# Parity and e/f labels of linear molecule levels

In the Hund's case (a) basis, with the phases fixed below, the space inversion $E^\ast$ acts as

$$E^\ast|\Lambda,S,\Sigma,J,\Omega,M\rangle=(-1)^{J-S+s}\,|{-\Lambda},S,-\Sigma,J,-\Omega,M\rangle, \tag{1}$$

where $s=1$ for a $\Sigma^-$ state and $s=0$ for every other state. A level is called e if its parity is $(-1)^J$ for integer $J$ or $(-1)^{J-1/2}$ for half-integer $J$, and f if it has the opposite parity. Electric dipole transitions connect e with e and f with f for $\Delta J=\pm1$, and e with f for $\Delta J=0$. Perturbations connect e with e and f with f at equal $J$. The following comments supply the steps behind each part of this statement.

### 1. At "space inversion": the premises

The molecule is isolated and free of external fields, and its Hamiltonian commutes with overall rotations and with $E^\ast$. Nuclear spins are left out, so $\mathbf J$ consists of the rotation of the nuclei and the orbital and spin angular momenta of the electrons. The nuclei lie on a line. The vibrational factor of the wavefunction then depends on internuclear distances alone, is unchanged by $E^\ast$, and is not written.

The operation $E^\ast$ reverses the position of every nucleus and electron about the centre of mass. It leaves spin components along the laboratory axes as they are. Since $(E^\ast)^2=1$ and $E^\ast$ commutes with rotations, the energy eigenstates can be labelled by $J$, by its laboratory projection $M$, and by a parity $p=\pm1$ that is the same for all $M$.

Angular momenta are measured in units of $\hbar$, and their matrices have the Condon–Shortley phases.

### 2. At the ket: which function it stands for

The sign in (1) has a meaning once the ket is written as a function. Let the body axes $x,y,z$ arise from the laboratory axes by the rotation $\mathcal R=R_z(\phi)R_y(\theta)R_z(\chi)$, with $z$ pointing from a first labelled nucleus to a second. An electron at the laboratory position $\mathbf r$ has the body coordinates $\mathcal R^{-1}\mathbf r$. The rotation matrices are

$$D^j_{mk}(\phi,\theta,\chi)=e^{-im\phi}\,d^j_{mk}(\theta)\,e^{-ik\chi},\qquad d^j_{mk}(\theta)=\langle jm|e^{-i\theta j_y}|jk\rangle .$$

The quantum numbers $\Lambda$, $\Sigma$ and $\Omega$ are the signed projections on $z$ of the electronic orbital angular momentum, the electron spin $\mathbf S$ and $\mathbf J$. The basis function is

$$|\Lambda,S,\Sigma,J,\Omega,M\rangle=\sqrt{\frac{2J+1}{4\pi}}\;D^{J\ast}_{M\Omega}\;\psi_\Lambda\;\sum_m D^S_{m\Sigma}\,|S,m\rangle_{\rm lab}. \tag{2}$$

Here $\psi_\Lambda$ is a function of the body coordinates of the electrons, and the sum is the spin state quantised along $z$. An antisymmetrised many-electron function is a sum of such products with common $\Lambda$, $S$, $\Sigma$ and common reflection behaviour, and the argument applies to it term by term.

Two angles fix a line, so the third angle $\chi$ must drop out of (2). The first factor $D^{J\ast}_{M\Omega}$ contains $e^{i\Omega\chi}$ and the spin state contains $e^{-i\Sigma\chi}$. Turning the body axes through $\chi$ lowers every electron azimuth by $\chi$, so $\psi_\Lambda$ contributes $e^{-i\Lambda\chi}$. The product is independent of $\chi$ when

$$\Omega=\Lambda+\Sigma .$$

The function (2) is normalised with the angular measure $\sin\theta\,d\theta\,d\phi$.

### 3. At "inversion": why the electrons see a reflection

Inverting the nuclei reverses the molecular axis, so $\theta\to\pi-\theta$ and $\phi\to\phi+\pi$. The new value of $\chi$ may be chosen freely because (2) does not depend on it. We take $\chi\to\pi-\chi$.

Half-integer angular momenta distinguish a rotation by $2\pi$ from the identity, so the new frame is worked out with the spin-1/2 matrices $U_y(a)=e^{-ia\sigma_y/2}$ and $U_z(a)=e^{-ia\sigma_z/2}$, where the $\sigma_i$ are the Pauli matrices. Their anticommutation gives

$$U_z(\pi)U_y(a)U_z(\pi)=-U_y(-a),\qquad U_y(\pi)U_z(-\chi)=U_z(\chi)U_y(\pi),$$

and $U_y(-\pi)=-U_y(\pi)$. With $U=U_z(\phi)U_y(\theta)U_z(\chi)$, the frame after inversion is

$$\begin{aligned}U'&=U_z(\phi)\,\big[U_z(\pi)U_y(\pi-\theta)U_z(\pi)\big]\,U_z(-\chi)\\&=U_z(\phi)\,U_y(\theta)\,U_y(\pi)\,U_z(-\chi)=U\,U_y(\pi).\end{aligned} \tag{3}$$

The new body frame is therefore the old one turned by $\pi$ about its own $y$ axis. This turn changes the body coordinates of a fixed point from $(x,y,z)$ to $(-x,y,-z)$. The electron is itself inverted, which changes all three signs again. Together,

$$E^\ast:\quad (x,y,z)\to(x,-y,z). \tag{4}$$

In body coordinates $E^\ast$ acts on the electrons as the reflection $\sigma_{xz}$ in a plane that contains the axis.

### 4. At the exponent $J-S+s$: three factors

**Orbital factor.** The reflection (4) reverses every azimuth and so turns $\Lambda$ into $-\Lambda$. It commutes with the electrostatic Hamiltonian at fixed nuclei. For $\Lambda=0$ an orbitally nondegenerate function is thus even or odd under it, which defines $\Sigma^+$ and $\Sigma^-$. For $\Lambda\ne0$ the relative phase of the partners $\psi_\Lambda$ and $\psi_{-\Lambda}$ is free, and we choose that of the spherical harmonics, $Y_{l\Lambda}(\vartheta,-\varphi)=(-1)^\Lambda Y_{l,-\Lambda}(\vartheta,\varphi)$. Both cases are covered by

$$\sigma_{xz}\,\psi_\Lambda=(-1)^{\Lambda+s}\,\psi_{-\Lambda}. \tag{5}$$

**Rotational factor.** The rotation by $\pi$ about $y$ has the elements $d^j_{k'k}(\pi)=(-1)^{j-k}\delta_{k',-k}$. The representation property applied to (3) gives

$$D^j_{mk}(U')=\sum_{k'}D^j_{mk'}(U)\,d^j_{k'k}(\pi)=(-1)^{j-k}D^j_{m,-k}(U). \tag{6}$$

The sign is real, so $D^{J\ast}_{M\Omega}$ goes over into $(-1)^{J-\Omega}D^{J\ast}_{M,-\Omega}$. The index $M$ is untouched.

**Spin factor.** The laboratory spin states in (2) do not change, but their coefficients $D^S_{m\Sigma}$ obey (6). The spin state with projection $\Sigma$ becomes $(-1)^{S-\Sigma}$ times the one with projection $-\Sigma$. The projection reverses because the axis has reversed under an unchanged spin.

**Product.** With $\Omega=\Lambda+\Sigma$ the three exponents add to

$$(\Lambda+s)+(J-\Omega)+(S-\Sigma)=J-S+s+2(S-\Sigma).$$

Since $S-\Sigma$ is an integer, the last term is even, and (1) follows. The numbers $J$ and $S$ are both integers for an even number of electrons and both half-integers for an odd number. Hence $J-S$ is an integer, the phase in (1) is $\pm1$, and applying (1) twice restores the ket, as $(E^\ast)^2=1$ demands.

### 5. At "parity": which combinations have one

Write $|a\rangle$ for a ket (2), $|\bar a\rangle$ for the ket with all three body projections reversed, and $\zeta_a=(-1)^{J-S+s}$. Equation (1) reads $E^\ast|a\rangle=\zeta_a|\bar a\rangle$ and $E^\ast|\bar a\rangle=\zeta_a|a\rangle$. If the two kets differ, the parity eigenstates are

$$|a,\eta\rangle=\frac{|a\rangle+\eta|\bar a\rangle}{\sqrt2},\qquad p=\eta\,(-1)^{J-S+s},\qquad \eta=\pm1. \tag{7}$$

If $\Lambda=\Sigma=0$, the kets coincide. There is then a single state for each $J$ and $M$, whose parity is given by (7) with $\eta=+1$. The condition $\Omega=0$ is not enough for this: a ${}^3\Pi_0$ component has the distinct kets $\Lambda=1,\Sigma=-1$ and $\Lambda=-1,\Sigma=1$, and so has both parities at each $J$.

The sign $\eta$ depends on the phase convention. Replacing $\psi_{-\Lambda}$ by $-\psi_{-\Lambda}$ for a given $\Lambda>0$ reverses the sign in (1) and exchanges the names of the sum and the difference in (7). The parity of a given physical state is an eigenvalue of $E^\ast$ and stays the same.

### 6. At "e and f": what the definition removes

For fixed $\eta$ the parity (7) alternates from one $J$ to the next. To divide out this alternation, set $\kappa=0$ for integer $J$ and $\kappa=1/2$ for half-integer $J$, and define $\epsilon$ by

$$p=\epsilon\,(-1)^{J-\kappa},\qquad \epsilon=+1\ \text{(e)},\qquad \epsilon=-1\ \text{(f)}. \tag{8}$$

This definition contains $p$ and $J$ and nothing else. It therefore applies to every eigenstate under the premises of comment 1, whatever its coupling case and whatever the phases of the basis.

Comparing (7) with (8) gives

$$\epsilon=\eta\,(-1)^{S-\kappa+s}, \tag{9}$$

from which $J$ has disappeared. A combination of fixed $\eta$ keeps its label along the whole rotational ladder. With the phases (5), equation (9) gives the following assignments.

| Electronic state | Basis function | Label |
|---|---|---|
| ${}^1\Sigma^+$, and ${}^3\Sigma^-$ with $\Omega=0$ | single ket | e |
| ${}^1\Sigma^-$, and ${}^3\Sigma^+$ with $\Omega=0$ | single ket | f |
| ${}^1\Pi$, ${}^2\Sigma^+$, ${}^2\Pi$ | $\eta=+1$ | e |
| ${}^2\Sigma^-$, ${}^3\Pi$ | $\eta=+1$ | f |

In the last two rows the combination with $\eta=-1$ has the other label.

### 7. At the dipole rule: it is the parity rule rewritten

Primes mark the upper level and double primes the lower one, and $\Delta J=J'-J''$. The laboratory components $\mu_q$ of the electric dipole moment form a tensor of rank 1. By the Wigner–Eckart theorem a nonzero matrix element requires $\Delta J=0,\pm1$ and $J'+J''\ge1$.

The dipole moment is linear in the positions, so $E^\ast\mu_qE^\ast=-\mu_q$. Letting the two operators $E^\ast$ act on the states shows that a matrix element equals $-p'p''$ times itself. It vanishes unless $p'p''=-1$.

The two levels have the same number of electrons and hence the same $\kappa$. In

$$p'p''=\epsilon'\epsilon''(-1)^{\Delta J+2(J''-\kappa)}$$

the term $2(J''-\kappa)$ is even. The condition $p'p''=-1$ becomes

$$\epsilon'\epsilon''=-(-1)^{\Delta J}. \tag{10}$$

For $\Delta J=+1$ (R branch) and $\Delta J=-1$ (P branch), equation (10) allows e–e and f–f. For $\Delta J=0$ (Q branch) it allows e–f and f–e. These are necessary conditions, and the size of an allowed element has to be calculated separately, as in comment 10.

### 8. At "perturbations": the same label, but two different couplings

A perturbation here means a term $V$ of the field-free Hamiltonian that was omitted in defining the basis states. By the premises, $V$ is a rotational scalar and commutes with $E^\ast$. The first property makes its matrix diagonal in $J$ and $M$, and the second makes it diagonal in $p$. Equal $J$ and equal $p$ imply equal $\epsilon$ by (8), so

$$\Delta J=0,\qquad \text{e}\leftrightarrow\text{e},\qquad \text{f}\leftrightarrow\text{f}. \tag{11}$$

The rule does not make the e and f couplings equal. Take two pairs of kets with the same $J$ and $M$, and let $u=\langle a|V|b\rangle$ and $w=\langle a|V|\bar b\rangle$. Inserting $V=E^\ast VE^\ast$ and using (1) gives $\langle\bar a|V|\bar b\rangle=\zeta_a\zeta_b\,u$ and $\langle\bar a|V|b\rangle=\zeta_a\zeta_b\,w$. The four terms of the matrix element between the combinations (7) then collect into

$$\langle a,\eta_a|V|b,\eta_b\rangle=\tfrac12\,(1+p_ap_b)\,(u+\eta_b w), \tag{12}$$

with $p_a=\eta_a\zeta_a$ and $p_b=\eta_b\zeta_b$. The first bracket reproduces (11). For a ${}^2\Sigma^+$ state perturbed by a ${}^2\Pi$ state, (9) gives $\eta=\epsilon$, so the e levels are coupled by $u+w$ and the f levels by $u-w$.

### 9. At ${}^2\Sigma^+$: which member of a doublet is e

Here $\Lambda=0$, $s=0$, $S=1/2$ and $\Omega=\Sigma=\pm1/2$. For each $J$ and $M$ there are two states,

$$|J,\epsilon\rangle=\frac{|\Omega=\tfrac12\rangle+\epsilon\,|\Omega=-\tfrac12\rangle}{\sqrt2}. \tag{13}$$

The same two-dimensional space is obtained by coupling the laboratory spin to functions $Y_{NM_N}(\theta,\phi)\,\psi_0$, where $\mathbf N=\mathbf J-\mathbf S$ and $N=J\mp1/2$. These functions have the parity $(-1)^N$ of the spherical harmonic, since $\psi_0$ and the laboratory spin are unchanged by $E^\ast$. The space contains one state of each parity, so the two constructions agree up to phases. The e level has the parity $(-1)^{J-1/2}$, and therefore

$$\text{e}:\ J=N+\tfrac12,\qquad \text{f}:\ J=N-\tfrac12 .$$

For $J=1/2$ this can be read off directly. By (2), the component of (13) with laboratory spin projection $m$ is $\psi_0/\sqrt{4\pi}$ times the $(m,M)$ element of $U\,\mathrm{diag}(1,\epsilon)\,U^\dagger$. For e this matrix is the unit matrix, which has no angular dependence, so $N=0$. For f it is $\hat{\mathbf z}\cdot\boldsymbol\sigma$, linear in the unit vector along the molecular axis, so $N=1$.

For the energies, expressed as wavenumbers from the origin of the vibronic state, we adopt the model Hamiltonian

$$H=B\,\mathbf N^2+\gamma\,\mathbf N\cdot\mathbf S,$$

with a rotational constant $B$ and a spin-rotation constant $\gamma$. Squaring $\mathbf J=\mathbf N+\mathbf S$ gives $\mathbf N\cdot\mathbf S=\tfrac12[J(J+1)-N(N+1)-\tfrac34]$, and hence

$$F_e(N)=BN(N+1)+\tfrac12\gamma N,\qquad F_f(N)=BN(N+1)-\tfrac12\gamma(N+1). \tag{14}$$

The f level exists for $N\ge1$, and the doublet splitting is

$$F_e(N)-F_f(N)=\gamma\,(N+\tfrac12). \tag{15}$$

Two kinds of e/f pair must be kept apart. The members of a spin-rotation doublet share $N$ and have the **same parity**, with values of $J$ that differ by one. The e and f levels of a common $J$ have **opposite parity** and belong to neighbouring values of $N$. By (11), a perturbation couples neither pair.

With $n=J+1/2$, the levels of common $J$ are $F_e(n-1)$ and $F_f(n)$. According to (13), their half sum and half difference are the diagonal and off-diagonal elements of $H$ in the basis $\Omega=\pm1/2$:

$$H=\begin{pmatrix}Bn^2-\tfrac12\gamma&-(B-\tfrac12\gamma)\,n\\-(B-\tfrac12\gamma)\,n&Bn^2-\tfrac12\gamma\end{pmatrix}. \tag{16}$$

### 10. At "allowed": how the forbidden amplitudes cancel

Consider a band between two ${}^2\Sigma^+$ states. The laboratory and body components of the dipole moment are related by $\mu_q=\sum_kD^{1\ast}_{qk}\tilde\mu_k$. The component $\tilde\mu_k$ changes $\Lambda$ by $k$ and does not act on the spin. Thus the term $k=0$ contributes, with a vibronic transition moment $\mu_\parallel$ taken to be nonzero and independent of $J$, and $\Omega$ is conserved. The integral over three rotation matrices gives

$$\langle J',\Omega,M'|\mu_q|J'',\Omega,M''\rangle=\mu_\parallel\,(-1)^{J'-M'}\begin{pmatrix}J'&1&J''\\-M'&q&M''\end{pmatrix}A_\Omega,$$

$$A_\Omega=(-1)^{J'-\Omega}\sqrt{(2J'+1)(2J''+1)}\begin{pmatrix}J'&1&J''\\-\Omega&0&\Omega\end{pmatrix}.$$

Reversing the lower row of a 3j symbol multiplies it by $(-1)^{J'+J''+1}$, which is $(-1)^{\Delta J}$ for half-integer $J''$. The prefactor $(-1)^{J'-\Omega}$ changes sign between $\Omega=1/2$ and $\Omega=-1/2$. Therefore $A_{-1/2}=-(-1)^{\Delta J}A_{1/2}$, and between the states (13) the factor $A_\Omega$ is replaced by

$$\tfrac12\big(A_{1/2}+\epsilon'\epsilon''A_{-1/2}\big)=\tfrac12\big[1-\epsilon'\epsilon''(-1)^{\Delta J}\big]A_{1/2}.$$

The two contributions add when (10) holds and cancel when it does not.

Define the line strength $\mathcal S$ as the squared matrix element, summed over $M'$, $M''$ and $q$ and divided by $|\mu_\parallel|^2$. The squares of the first 3j symbol sum to 1, so an allowed line has $\mathcal S=A_{1/2}^2$. The closed forms of the remaining symbol give

$$\mathcal S=\frac{J_>^2-\tfrac14}{J_>}\quad(\Delta J=\pm1),\qquad \mathcal S=\frac{2J+1}{4J(J+1)}\quad(\Delta J=0), \tag{17}$$

where $J_>$ is the larger of $J'$ and $J''$.

### 11. In numbers: one doublet-to-doublet transition

Take a model diatomic ion with a ${}^2\Sigma^+$–${}^2\Sigma^+$ emission band, as a stand-in for an emitter such as $\mathrm{N_2^+}$ in a nitrogen plasma. Its assumed constants are $B'$ = 2.1 cm⁻¹ and $\gamma'$ = 0.02 cm⁻¹ in the upper state, and $B''$ = 1.9 cm⁻¹ and $\gamma''$ = 0.01 cm⁻¹ in the lower state. All results belong to this model, and the line strengths contain no populations or nuclear-spin weights.

For the transition from $N'=6$ to $N''=5$, equations (8) and (14) give four levels.

| State | $N$ | $J$ | Parity | Label | $F$ (cm⁻¹) |
|---|---|---|---|---|---|
| upper | 6 | 13/2 | + | e | 88.260 |
| upper | 6 | 11/2 | + | f | 88.130 |
| lower | 5 | 11/2 | − | e | 57.025 |
| lower | 5 | 9/2 | − | f | 56.970 |

All four upper–lower pairs have opposite parity, but $13/2\to9/2$ has $\Delta J=2$ and is excluded. Three lines remain, with positions $F'-F''$ measured from the band origin and strengths from (17).

| Line | $J'\to J''$ | Labels | Position (cm⁻¹) | $\mathcal S$ |
|---|---|---|---|---|
| R | 13/2 → 11/2 | e → e | 31.235 | 6.46 |
| R | 11/2 → 9/2 | f → f | 31.160 | 5.45 |
| Q | 11/2 → 11/2 | f → e | 31.105 | 0.0839 |

The Q line has 1.3 percent of the strength of the e–e line. It shares its lower level with that line, so their separation of 0.130 cm⁻¹ is the upper-state splitting (15). It shares its upper level with the f–f line, so their separation of 0.055 cm⁻¹ is the lower-state splitting.

Now add to the model one degenerate e/f pair of ${}^2\Pi_{1/2}$ levels with $J=11/2$. It is assumed to lie 1.0 cm⁻¹ above the upper f level, with assumed couplings $u$ = 0.3 cm⁻¹ and $w$ = 0.1 cm⁻¹. By (12) and (16), the four-state problem at this $J$ separates into an e block and an f block. In each, a ${}^2\Sigma^+$ level lies a distance $\delta>0$ below its partner, and its shift $\Delta F$ obeys the secular equation $\Delta F\,(\Delta F-\delta)=(u+\epsilon w)^2$. The root that vanishes with the coupling is

$$\Delta F=\frac{\delta}{2}-\sqrt{\frac{\delta^2}{4}+(u+\epsilon w)^2}. \tag{18}$$

The f level with $N'=6$ is lowered by 0.0385 cm⁻¹. The e member of the added pair lies just as close to it but has the opposite parity and leaves it alone. That member couples to the e level with $J'=11/2$ and $N'=5$, for which $\delta$ = 26.08 cm⁻¹, and lowers it by 0.0061 cm⁻¹. The e level with $N'=6$ has $J'=13/2$ and is coupled to neither member.

The f–f line and the Q line therefore move down together, and the e–e line stays in place. The separation that measures the lower doublet remains 0.055 cm⁻¹, while the one that measures the upper doublet grows from 0.130 to 0.169 cm⁻¹.

How does this pattern depend on the distance $\delta$ of the added pair above the upper f level? The plot shows the three line positions with the shift (18), at fixed $u$ = 0.3 cm⁻¹ and $w$ = 0.1 cm⁻¹. The e–e line never moves, while the f–f and Q lines keep their separation of 0.055 cm⁻¹ and fall below their unperturbed positions by an amount that approaches $u-w$ = 0.2 cm⁻¹ as $\delta\to0$.

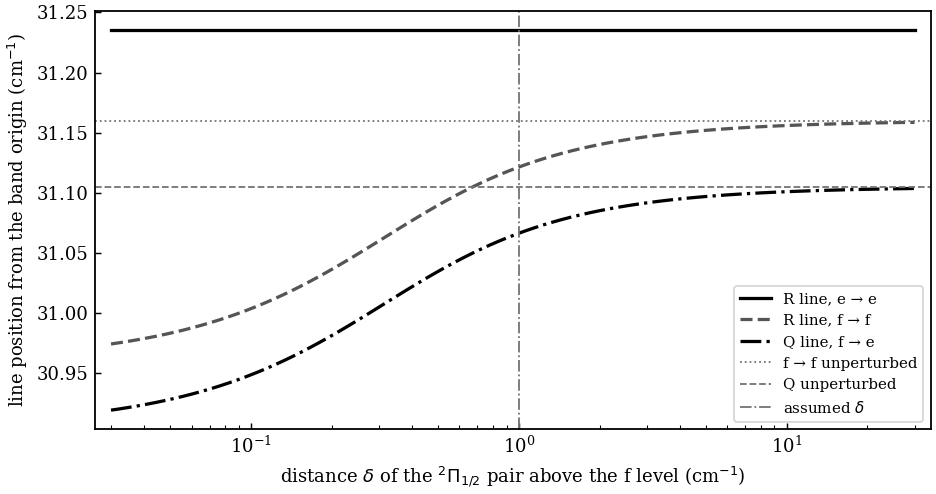

